\section*{Is the input of the stage a resistor?}

\textbf{Student:} I have the pulse formula for one avalanche of charge $Q$ in an array of $N$ cells:
\begin{equation}
V(s)=\frac{QR\,(1+as)}{D_0(s)},\qquad D_0(s)=1+b_1s+b_2s^2,
\label{ideal}
\end{equation}
with $a=R_qC_q$, $b_1=R_q(C_d+C_q)+R(C_g+NC_d)$ and $b_2=RR_q[C_g(C_d+C_q)+NC_dC_q]$. My four arrays feed a transimpedance stage with an input resistance of 20~$\Omega$. I put that in for $R$ and I am done. What is there to question?

\textbf{Lecturer:} The letter $R$. Let us find where it enters. Each cell is a diode capacitance $C_d$ in series with $R_q$ and $C_q$ in parallel. The bias line is signal ground, $C_g$ runs from the input node to ground, and $N$ includes the fired cell. The cells are linear and identical, and $Q$ arrives as an impulse at $t=0$, with the circuit at rest before. Write $\tau_c=R_q(C_d+C_q)$. If the stage presents an impedance $Z(s)$, the currents at the input node, at voltage $v$, balance as
\begin{equation}
v\left[\frac1Z+sC_g+\frac{NsC_d(1+as)}{1+\tau_cs}\right]=\frac{Q(1+as)}{1+\tau_cs}.
\label{node}
\end{equation}
Setting $Z=R$ and multiplying by $R(1+\tau_cs)$ gives (\ref{ideal}). The assumption is that $Z$ equals $R$ at every frequency.

\textbf{Student:} And why would it not?

\textbf{Lecturer:} Because feedback makes your resistance. Take an inverting amplifier that draws no input current, has zero output impedance and has open-loop gain $A(s)=A_0/(1+sT)$. With a feedback resistor $R_f$,
\begin{equation}
Z(s)=\frac{R_f}{1+A(s)}=R\,\frac{1+sT}{1+sT/(1+A_0)},\qquad R=\frac{R_f}{1+A_0}.
\label{zin}
\end{equation}
The impedance climbs from $R$ at low frequency to $R_f$ at high frequency.

\textbf{Student:} Fine, but the closed-loop lag is $T/(1+A_0)$. The feedback has already divided your $T$ by a large number.

\textbf{Lecturer:} That is the lag for a current source at the input. You have a large capacitance there. Let us keep both and see which survives. The output is $-A(s)v$. Divide it by $-A_0$ to get
\begin{equation}
W(s)=\frac{v(s)}{1+sT},
\label{wdef}
\end{equation}
which reduces to $V(s)$ when $T=0$. Insert (\ref{zin}) and (\ref{wdef}) in (\ref{node}) and multiply by $R(1+\tau_cs)$. The factor in front of $W$ becomes
\begin{equation}
D=\left(1+\frac{sT}{1+A_0}\right)(1+\tau_cs)+(1+sT)\,s\,[R(C_g+NC_d)+b_2s].
\end{equation}
Since $D_0=(1+\tau_cs)+s[R(C_g+NC_d)+b_2s]$, this is
\begin{equation}
D=(1+sT)D_0-gTs(1+\tau_cs),\qquad g=\frac{A_0}{1+A_0},
\label{cubic}
\end{equation}
and $W=QR(1+as)/D$. There is now a third pole. At fixed $s$, the first order in $T$ is
\begin{equation}
W\simeq V\left[1-sT+\frac{gTs(1+\tau_cs)}{D_0}\right].
\label{first}
\end{equation}

\textbf{Student:} At large $s$ the term $-sT$ grows without bound. Your correction breaks down at the leading edge, which is the part I use for timing.

\textbf{Lecturer:} Correct, so the edge needs its own limit. Put $s=p/T$ and let $T\to0$ at fixed $p$. Then $D$ tends to $b_2s^2(1+sT)$ in its leading part, the numerator to $QRas$, and in time
\begin{equation}
W(t)\simeq V(0^+)\left(1-e^{-t/T}\right),\qquad
V(0^+)=\frac{QRa}{b_2}=\frac{QC_q}{C_g(C_d+C_q)+NC_dC_q}.
\label{edge}
\end{equation}
The ideal formula jumps to $V(0^+)$ at once. The corrected pulse reaches half of that step at
\begin{equation}
t_{1/2}\simeq T\ln2 .
\label{half}
\end{equation}

\textbf{Student:} So the full open-loop $T$ appears, with no $1+A_0$ under it. Where did the feedback go?

\textbf{Lecturer:} Look at $V(0^+)$: $R$ has cancelled. The charge divides among the capacitances, and that fixes the initial step of $v$ whatever the feedback does. The amplifier then follows this step with its open-loop lag, as (\ref{wdef}) says. At fixed $T$, more gain does not shorten the delay in (\ref{half}).

\textbf{Student:} Then my closed-loop lag is simply wrong?

\textbf{Lecturer:} It answers another question. Expand $W$ to first order in $s$: the area stays $QR$, and the centroid of the pulse moves from $b_1-a$ to
\begin{equation}
\bar t=b_1-a+\frac{T}{1+A_0}.
\label{centroid}
\end{equation}
Your lag moves the centroid, and $T$ moves the edge.

\textbf{Student:} Show me the size for my four arrays.

\textbf{Lecturer:} We need a model. The arrays are squares of side 6~mm, filled with cells at an assumed pitch of 0.04~mm, so $N$ is 90000 for all four. The leads have zero impedance, so the capacitances add. The other assumed values are:

\begin{center}
\begin{tabular}{ll}
$C_d$ & 0.15~pF\\
$C_q$ & 0.015~pF\\
$R_q$ & 200~k$\Omega$\\
grid capacitance per array & 100~pF\\
$A_0$ & 19\\
$T$ & 1~ns
\end{tabular}
\end{center}

The input resistance then requires $R_f$ to be 400~$\Omega$. The ideal coefficients are $b_1$ at 311~ns and $b_2$ at 1074~ns$^2$. Equation (\ref{half}) gives a delay of 0.693~ns. The three poles of the full cubic (\ref{cubic}) give 0.670~ns, so the first correction is within 5~percent of the model's full answer. The centroid moves by 0.0500~ns.

The pulse voltage in units of $V(0^+)$ is plotted against the time after the avalanche for one fired cell, with $R$ at 20~$\Omega$, $A_0$ at 19 and $T$ at 1~ns. The ideal pulse starts at the full step, while the full cubic starts from zero and crosses the half-step line close to where the edge limit (\ref{edge}) does. Later the cubic rises above that limit and runs close to the ideal curve.

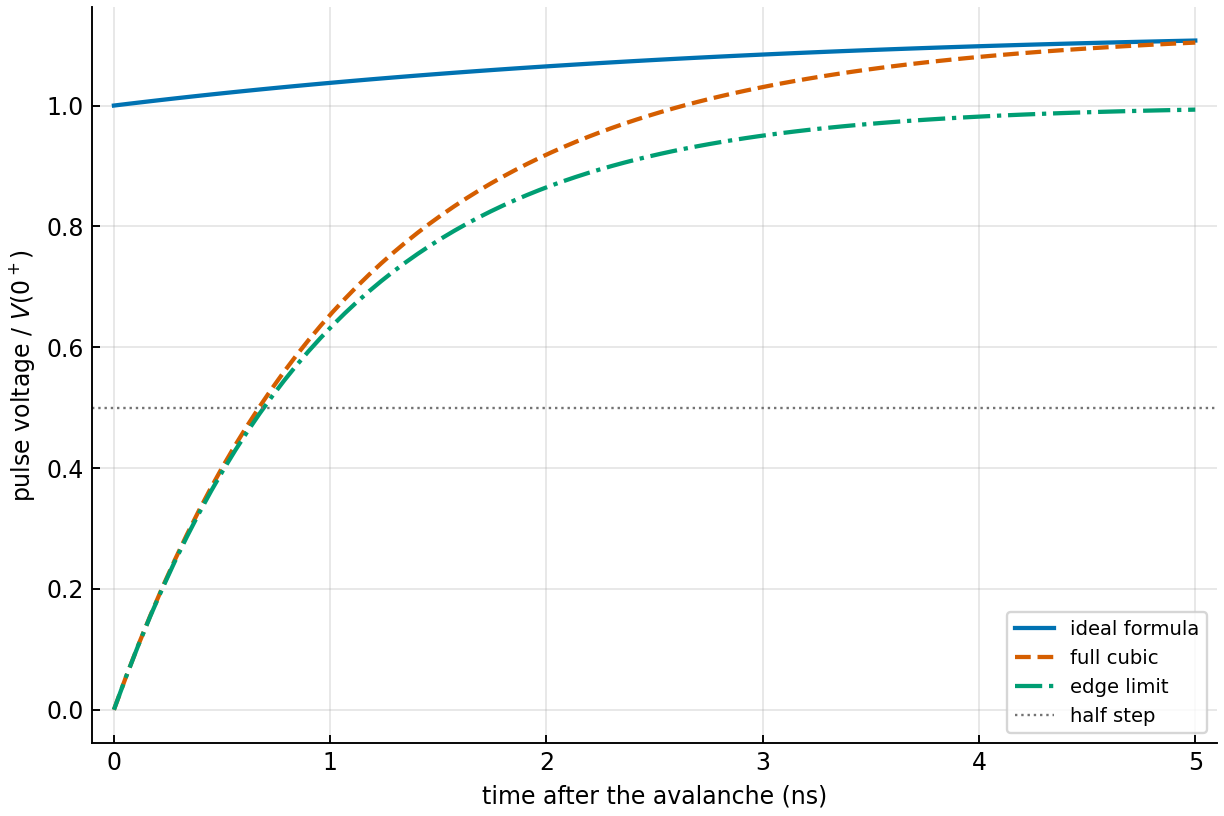

\textbf{Student:} A lag should also shave the peak, and you have not mentioned that.

\textbf{Lecturer:} Check it with (\ref{first}). In this model the ideal pulse keeps rising after its step and has a smooth maximum 8.93~ns later. There the term $-sT$ contributes $-T\,dV/dt$, which is zero. What remains at first order is the last term, and it need not be negative. The full cubic puts the peak 0.56~percent higher than the ideal one.

\textbf{Student:} Then all I have is a fixed delay. I subtract it and go back to (\ref{ideal}).

\textbf{Lecturer:} Is it fixed? Set a comparator at half the one-cell step, and let $m$ cells fire together. By linearity the pulse is $m$ times as high, so (\ref{edge}) gives the crossing time
\begin{equation}
t_m\simeq-T\ln\left(1-\frac1{2m}\right).
\end{equation}
In the ideal formula each $t_m$ is zero. Here the step from one cell to two advances the crossing by
\begin{equation}
t_1-t_2\simeq T\ln\frac32 ,
\end{equation}
which is 0.405~ns, against 0.386~ns from the full cubic. One subtracted constant cannot remove both delays.

\textbf{Student:} So I may keep $R$ for the charge, and I need $T$ for the arrival time.

\textbf{Lecturer:} Yes. The area is untouched, the centroid shifts by $T/(1+A_0)$, and the half-step crossing shifts by $T\ln2$ to leading order.